Dear Ines,

Take a film of amorphous selenium in which holes move at a field $F=0.1$ V/nm and a temperature $T=300$ K. How does the ionisation coefficient $\alpha$, the mean number of ionising events per hole and per unit length along the field, respond to each of these changes?

\begin{enumerate}
\item The field is raised to 0.11 V/nm.
\item The ionisation threshold is raised by 5.0 percent.
\item The mean free path is shortened by 10 percent, (a) by stronger coupling to phonons, (b) by added elastic scattering.
\item The film is cooled to 250 K.
\item The holes enter with a kinetic energy of 0.3 eV instead of starting from rest.
\item The film is cooled as in 4, and the field is then lowered until $\alpha$ has its old value.
\end{enumerate}

I treat the film as a model with three assumed parameters: a threshold energy $E_i=2$ eV, a phonon energy $E_p=30$ meV and a mean free path $\lambda=1$ nm at 300 K. The numbers below are therefore the model's.

\section*{The model}

Let $q>0$ be the elementary charge, $F$ the magnitude of the field, and let hole energies be kinetic energies counted from the band edge. The premises are a parabolic band of mass $m$, a mean free path independent of energy, phonons of a single energy, and a hard threshold: a hole ionises as soon as it reaches $E_i$. Except in change 3(b), all collisions are phonon collisions. Emission and absorption occur in the ratio $(N+1):N$, with
\begin{equation}
N=\frac{1}{\exp(E_p/k_BT)-1},
\end{equation}
so the mean energy loss per collision is $E_p/(2N+1)$.

A hole starts from rest and first flies ballistically. Its first collision randomises its direction, after which it drifts. At speed $v$ the time between collisions is $\lambda/v$, so the drift velocity is $v_d=qF\lambda/(mv)$. The energy relaxation time is defined as the energy $mv^2/2$ divided by the mean loss rate $E_pv/[(2N+1)\lambda]$. The product of drift velocity and relaxation time is the energy relaxation length,
\begin{equation}
\lambda_E=\frac{qF\lambda}{mv}\,\frac{mv^2}{2}\,\frac{(2N+1)\lambda}{E_pv}
=\frac{(2N+1)\,qF\lambda^2}{2E_p}.
\label{lamE}
\end{equation}
The speed has cancelled, so $\lambda_E$ does not depend on the energy of the hole.

The model lets a drifting hole relax with probability $dz/\lambda_E$ in each step $dz$ along the field; a relaxed hole is returned to rest. A hole that has not relaxed has gained the energy $qFz$ after a distance $z$. It must therefore cover the threshold length $\ell=E_i/(qF)$. It can do so without any collision, or by a first collision at $z$ followed by a lucky drift over $\ell-z$:
\begin{equation}
P=e^{-\ell/\lambda}+\int_0^{\ell}\frac{dz}{\lambda}\,e^{-z/\lambda}\,e^{-(\ell-z)/\lambda_E}.
\label{P}
\end{equation}
One start from rest is counted per threshold length, which is a premise of the model, so that $\alpha=P/\ell$. With
\begin{equation}
x=\frac{E_i}{qF\lambda},\qquad r=\frac{E_p}{(2N+1)E_i},
\end{equation}
one has $\ell/\lambda=x$, $\lambda/\lambda_E=2rx$ and $\ell/\lambda_E=2rx^2$. The integral then gives Ridley's lucky-drift coefficient,
\begin{equation}
\alpha\lambda=\frac1x\left[e^{-x}+\frac{e^{-2rx^2}-e^{-x}}{1-2rx}\right].
\label{ridley}
\end{equation}
At $2rx=1$ the bracket is to be read as its limit, $(1+x)e^{-x}$.

\section*{A way to see the signs}

Equation (\ref{P}) describes a life in two stages: a ballistic stage of mean length $\lambda$ and a drift stage of mean length $\lambda_E$, both exponentially distributed. $P$ is the probability that the total exceeds $\ell$. Lengthening either stage raises $P$; lengthening $\ell$ lowers it.

For the sizes, write $u=2rx$ and $w=2rx^2$. The two exponentials $e^{-x}$ in (\ref{ridley}) combine to give
\begin{equation}
\alpha=\frac{qF}{E_i}\,\frac{e^{-w}-u\,e^{-x}}{1-u}.
\label{compact}
\end{equation}
In the starting state $x=20.0$, $u=0.314$ and $w=6.27$. The second term in the numerator is smaller than the first by the factor $u\,e^{-x(1-u)}$, with $x(1-u)=13.7$. I drop it in the estimates and keep it in the calculations. The start values are $\lambda_E=3.19$ nm, $P=0.275$ percent and $\alpha=0.137$ per micrometre.

\section*{1. A higher field}

\textit{Reasoning.} A higher field shortens $\ell$ and lengthens $\lambda_E$. Both raise $P$, and the shorter $\ell$ also raises $\alpha=P/\ell$ directly. Thus $\alpha$ rises. Since $u\propto1/F$ and $w\propto1/F^2$,
\begin{equation}
\frac{d\ln\alpha}{d\ln F}=1+2w-\frac{u}{1-u},
\label{slopeF}
\end{equation}
which is 13.1 here. Used as a constant power, it predicts a factor of 3.48.

\textit{Calculation.} Equation (\ref{ridley}) with the new $x$ and the old $r$ gives a factor of 3.14. The estimate is too high because $w$ falls as the field rises, which lowers the slope along the way.

\section*{2. A higher threshold}

\textit{Reasoning.} The hole must go farther, while $\lambda$ and $\lambda_E$ stay as they were. Thus $\alpha$ falls. Here $r$ must not be held fixed: it contains $E_i$ in its denominator. The product $rx$ is free of $E_i$, so $u$ is unchanged and $w$ grows in proportion to $E_i$. The slope is
\begin{equation}
\frac{d\ln\alpha}{d\ln E_i}=-(1+w),
\end{equation}
or −7.27. A threshold higher by 5.0 percent should multiply $\alpha$ by 0.701.

\textit{Calculation.} With $E_i=2.1$ eV in both $x$ and $r$, the factor is 0.696. For equal small fractional changes, the threshold has a weaker effect than the field: the field enters $w$ squared, the threshold to the first power.

\section*{3. A shorter mean free path}

\textit{Reasoning, case (a).} Stronger phonon coupling shortens both stages, so $\alpha$ falls. The left side of (\ref{ridley}) is $\alpha\lambda$, but in (\ref{compact}) the prefactor $qF/E_i$ contains no $\lambda$. The slope is therefore the field's slope less one,
\begin{equation}
\frac{d\ln\alpha}{d\ln\lambda}=2w-\frac{u}{1-u},
\end{equation}
or 12.1. The estimated factor is 0.280.

\textit{Reasoning, case (b).} Elastic collisions turn the hole but take no energy. Let $\lambda_p$ be the unchanged phonon mean free path and $\lambda$ the shorter total one. The drift velocity contains $\lambda$, and the energy loss rate contains $\lambda_p$, so (\ref{lamE}) becomes
\begin{equation}
\lambda_E=\frac{(2N+1)\,qF\lambda\lambda_p}{2E_p}.
\end{equation}
Both stages shorten again, but $\lambda_E$ is now proportional to $\lambda$ instead of $\lambda^2$. The ratio $u=\lambda/\lambda_E$ stays fixed, $w=\ell/\lambda_E$ grows as $1/\lambda$, and the slope is $w$. The estimated factor is 0.516: a fall again, but a milder one.

\textit{Calculation.} With $\lambda=0.9$ nm the factor is 0.242 in case (a) and 0.498 in case (b). The same total mean free path thus gives different coefficients, depending on which collisions shortened it.

\section*{4. A colder film}

\textit{Reasoning.} Cooling lowers $N$. Each collision then costs more energy on average, which would suggest a smaller $\alpha$. But the phonon collision rate is proportional to $2N+1$, so the mean free path grows as $\lambda\propto1/(2N+1)$. In (\ref{lamE}) the factor $\lambda^2$ outweighs the factor $2N+1$, leaving $\lambda_E\propto1/(2N+1)$. Both stages lengthen, and $\alpha$ rises. Since $\lambda$ and $\lambda_E$ grow in the same ratio, $u$ is unchanged, and
\begin{equation}
\frac{\alpha(T')}{\alpha(T)}=\exp\left[w\left(1-\frac{2N'+1}{2N+1}\right)\right],
\label{temp}
\end{equation}
where primes denote the colder film. The factor $2N+1$ falls from 1.91 to 1.66, and the predicted ratio is 2.28.

\textit{Calculation.} The mean free path becomes 1.15 nm, and (\ref{ridley}) with the new $r$ and $x$ gives a ratio of 2.28. Had I changed $r$ alone and left $\lambda$ at its old value, the ratio would have been 0.416, which has the wrong sign of response.

\section*{5. Holes that enter hot}

\textit{Reasoning.} Let each hole enter along the field with energy $E_0$ and begin with a ballistic stage. Its first attempt then has only the distance $(E_i-E_0)/(qF)$ to cover, with both stage lengths unchanged, so it succeeds more often. In (\ref{compact}) the exponent $w$ is reduced by the fraction $E_0/E_i$, and the probability of success grows by the factor $\exp(wE_0/E_i)=2.56$.

\textit{Calculation.} Replacing $\ell$ by the shorter distance in (\ref{P}) gives a factor of 2.56. This gain belongs to the first attempt alone. A relaxed hole starts again from rest, so the coefficient $\alpha$ for later attempts does not change.

\section*{6. Colder film, restored coefficient}

\textit{Reasoning.} Cooling raised $\alpha$, so the field must come down. In the cold film $w$ is 5.45, and (\ref{slopeF}) gives a slope of 11.4. Dividing the logarithm of the ratio found in change 4 by this slope gives the required fall in $\ln F$. The estimated field is 0.0930 V/nm.

\textit{Calculation.} Solving (\ref{ridley}) for the field at which the cold film has the original $\alpha$ gives 0.0935 V/nm, a reduction of 6.5 percent. The estimate lies lower because the slope grows as the field falls, so a smaller reduction suffices.

The ionisation coefficient $\alpha$ is plotted on a logarithmic scale against the field $F$ for the films at 300 K and 250 K, with $E_i=2$ eV and $E_p=30$ meV held fixed and $\lambda=1$ nm in the warmer film and 1.15 nm in the colder one. The colder film has the larger coefficient at every field shown, and its curve meets the original $\alpha$ at the lower, restoring field.

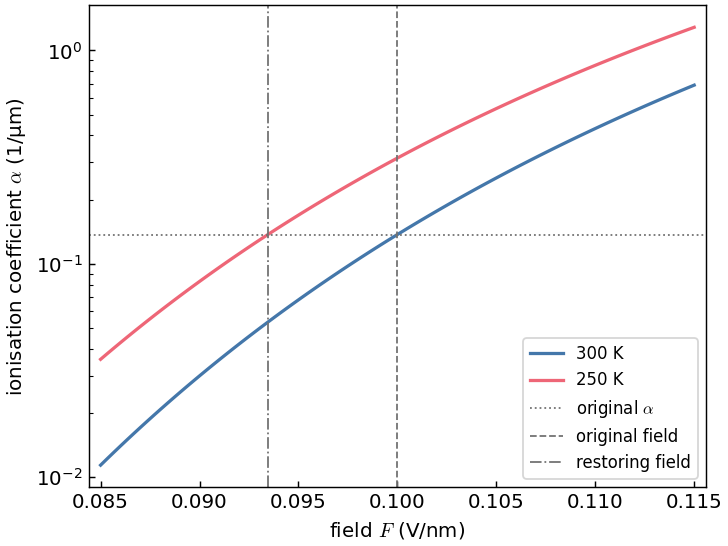

